# Negative longitudinal piezoelectricity from rigid dipolar units: margin comments

The line under comment: *polar units keep their dipole while soft gaps take the strain; hence* $e_{33}=-P_3$, $e_{31}=0$, $d_{33}=-P_3s_{33}^E$ *and* $d_{31}=-P_3s_{13}^E$.

**"Polar units keep their dipole": a model in which this is a limit.** Take a model layered ferroelectric, stacked along axis 3 as the dielectric of a memory capacitor. Axis 3 points along the polarisation, so $P_3>0$. Tension and extension are positive, and axes 1 and 2 are equivalent. A cell has area $A$, height $c$ and volume $\Omega=Ac$. It holds one polar layer, with charge $-q$ below and $+q$ above at separation $u$, and one gap $g=c-u$. The layer also carries an electronic dipole $m>0$ that responds neither to strain nor to field. Thus

$$p=qu+m,\qquad P_3=p/\Omega .$$

Let $\eta$ be the change of $u$, and let strains be small, without shear, about the stress-free state. The energy per cell at zero macroscopic field is

$$U=\tfrac12K\eta^2+\tfrac12k(X-\eta)^2+\tfrac12Y(\varepsilon_1^2+\varepsilon_2^2),\qquad X=c\varepsilon_3+\nu g(\varepsilon_1+\varepsilon_2).$$

Here $K$ is the spring of the layer, $k$ that of the gap, and $Y$ the in-plane stiffness energy. The number $\nu>0$ says how far the preferred gap narrows when the plane is stretched. Setting $\partial U/\partial\eta=0$ gives

$$\eta=fX,\qquad f=\frac{k}{K+k}.$$

A rigid unit is the limit $K\to\infty$, where $f\to0$ and $p$ stays fixed under every strain considered.

**"Hence $e_{33}=-P_3$": count charge on the electrodes.** The proper coefficient measures the charge that flows between short-circuited electrodes attached to the crystal. Per cell area this charge is $Q=AP_3=p/c$, with $A$ the current area. With $A$ in the prefactor taken in the reference state,

$$e_{3j}=\frac1A\left(\frac{\partial Q}{\partial\varepsilon_j}\right)_{E=0},\qquad \frac{\delta Q}{A}=\frac{\delta p-p\,\varepsilon_3}{\Omega}.$$

Inserting $\delta p=q\eta=qfX$ yields

$$e_{33}=-P_3+\frac{qf}{A},\qquad e_{31}=\frac{qf\nu g}{\Omega}.$$

For $f=0$ these become $-P_3$ and $0$. The dipole is unchanged, but it is spread over a taller cell and induces less charge.

**"$e_{31}=0$", although $P_3$ falls.** Stretching the plane along axis 1 dilutes the dipole, so $\partial P_3/\partial\varepsilon_1=-P_3+e_{31}$. This derivative is the improper coefficient. The electrode grows by the same factor as the cell area, and the product $AP_3$ of a rigid unit does not change. For $\varepsilon_3$ the electrode area is constant, so the proper and improper coefficients agree.

**"$d_{33}=-P_3s_{33}^E$": where the other compliances go.** In general $d_{3j}=\sum_k e_{3k}s^E_{kj}$, which for $j=3$ reads $d_{33}=e_{33}s^E_{33}+2e_{31}s^E_{13}$. With $e_{31}=0$ one term survives. The model supplies the compliances through $\sigma_j=\Omega^{-1}\partial U/\partial\varepsilon_j$, with $\eta$ relaxed:

$$s_{33}^E=\frac Ac\left(\frac1K+\frac1k\right)+\frac{2A\nu^2g^2}{cY},\qquad s_{13}^E=-\frac{A\nu g}{Y},\qquad s_{11}^E=\frac{\Omega}{Y},\qquad s_{12}^E=0.$$

The sums then give, for any $K$,

$$d_{33}=-P_3s_{33}^E+\frac{q}{cK},\qquad d_{31}=-P_3s_{13}^E .$$

The second result needs no rigid limit here: a stress $\sigma_1$ alone leaves $X=0$, hence $\eta=0$. Since $s_{13}^E<0$, $d_{31}$ is positive. Since also $e_{31}\ge0$, a negative $e_{33}$ in this model entails a negative $d_{33}$.

**Numbers.** All parameters are assumed: $A=$ 0.12 nm², $c=$ 0.6 nm, $u=$ 0.2 nm, $q=$ 0.3 $e$, $m=e\ell$ with $\ell=$ 0.01 nm, $k=$ 6 N/m, $\nu=$ 0.5 and $Y=$ 45 eV, where $e$ without indices is the elementary charge. They give $P_3=$ 0.156 C/m² and $d_{31}=$ 0.519 pm/V. The layer spring $K$ is varied, also by assumption. The columns "clamped" and "internal" are the two parts of $e_{33}$ defined in the next comment.

| $K$ (N/m) | $f$ | clamped (C/m²) | internal (C/m²) | $e_{33}$ (C/m²) | $d_{33}$ (pm/V) |
|---|---|---|---|---|---|
| $\infty$ | 0 | −0.0223 | −0.134 | −0.156 | −5.54 |
| 100 | 0.0566 | −0.0223 | −0.111 | −0.133 | −5.05 |
| 10 | 0.375 | −0.0223 | 0.0167 | −0.00556 | −0.642 |
| 5 | 0.545 | −0.0223 | 0.0850 | 0.0627 | 4.25 |

**"Rigid" does not mean "clamped-ion".** A clamped-ion strain keeps the fractional coordinates of the ions, so $u$ grows in proportion to $c$. The ionic part $qu/c$ of the charge is then constant, and only $m$ is diluted. Letting the ions relax adds the internal-strain term:

$$e_{33}=\underbrace{-\frac m\Omega}_{\text{clamped-ion}}+\underbrace{\frac qA\left(f-\frac uc\right)}_{\text{internal strain}} .$$

In the rigid limit the internal term is $-qu/\Omega$: relaxation undoes the stretching of the unit that the clamped step imposed. With $m=0$ the whole of $-P_3$ would be internal strain.

**The general statement beside the model.** For any cell dipole $p$ that depends on strain at $E=0$, the charge count gives

$$e_{33}=-P_3+\frac1\Omega\frac{\partial p}{\partial\varepsilon_3},$$

so, with $P_3>0$, $e_{33}<0$ exactly when $\partial\ln p/\partial\varepsilon_3<1$. Rigidity, $\partial p/\partial\varepsilon_3=0$, is sufficient but not necessary. In terms of the two parts, with a negative clamped-ion term $e_{33}$ is negative whenever the internal term is negative, zero, or positive but smaller in magnitude. The row $K=$ 10 N/m shows the last case, and the row $K=$ 5 N/m shows a positive internal term that wins. The model changes sign at $f=p/(qc)$, that is, at

$$K_0=k\left(\frac{qc}{p}-1\right),$$

which is 9.43 N/m for the assumed parameters. Stiffer layers have $e_{33}<0$.

The plot below shows $e_{33}$ and its two parts against the layer spring $K$, with $k=$ 6 N/m and the other assumed parameters held at the values given under "Numbers". As $K$ grows, $e_{33}$ falls through zero at $K_0$ and approaches the rigid limit $-P_3$, while the clamped-ion part stays constant. Just above $K_0$ the internal part is still positive, although $e_{33}$ is already negative.

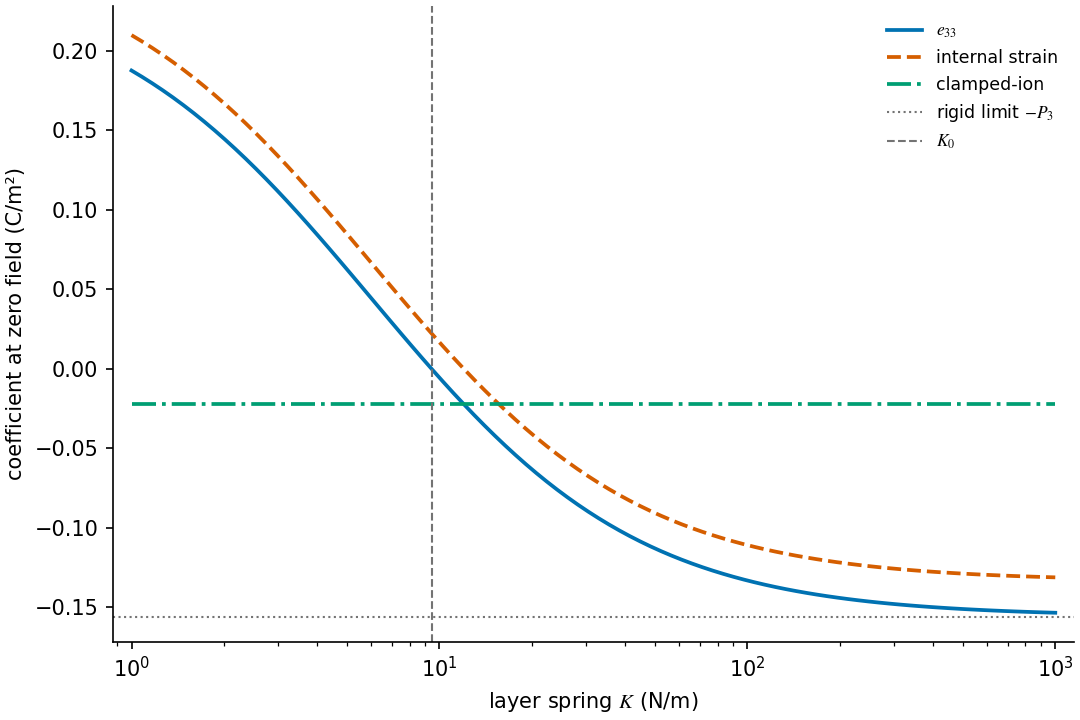

**Which $P_3$ stands in $-P_3$?** Pair each $+q$ with the $-q$ above it, across the gap, instead of the one in its own layer. The separation becomes $u-c$, the polarisation $P_3'=P_3-q/A$, and the share of the strain $f'=f-1$. Then

$$-P_3'+\frac{qf'}{A}=-P_3+\frac{qf}{A},$$

so $e_{33}$ does not depend on the pairing. The short form $e_{33}=-P_3$ does: it requires the pairing whose separation stays fixed, which is the one inside the rigid layer.

**The converse effect has the same sign.** Apply a voltage $V=Ec$ per cell, with $E$ along $P_3$ and $c$ the reference height. At fixed voltage and zero stress the cell minimises $U-Vp/c$, apart from terms of order $V^2$ that do not affect the linear strain. For a rigid unit $-Vp/c$ falls when $c$ shrinks, so the stack contracts along the field. Minimising over $\eta$ and the three strains gives $\varepsilon_3=d_{33}E$ and $\varepsilon_1=d_{31}E$, with the same coefficients as the direct effect.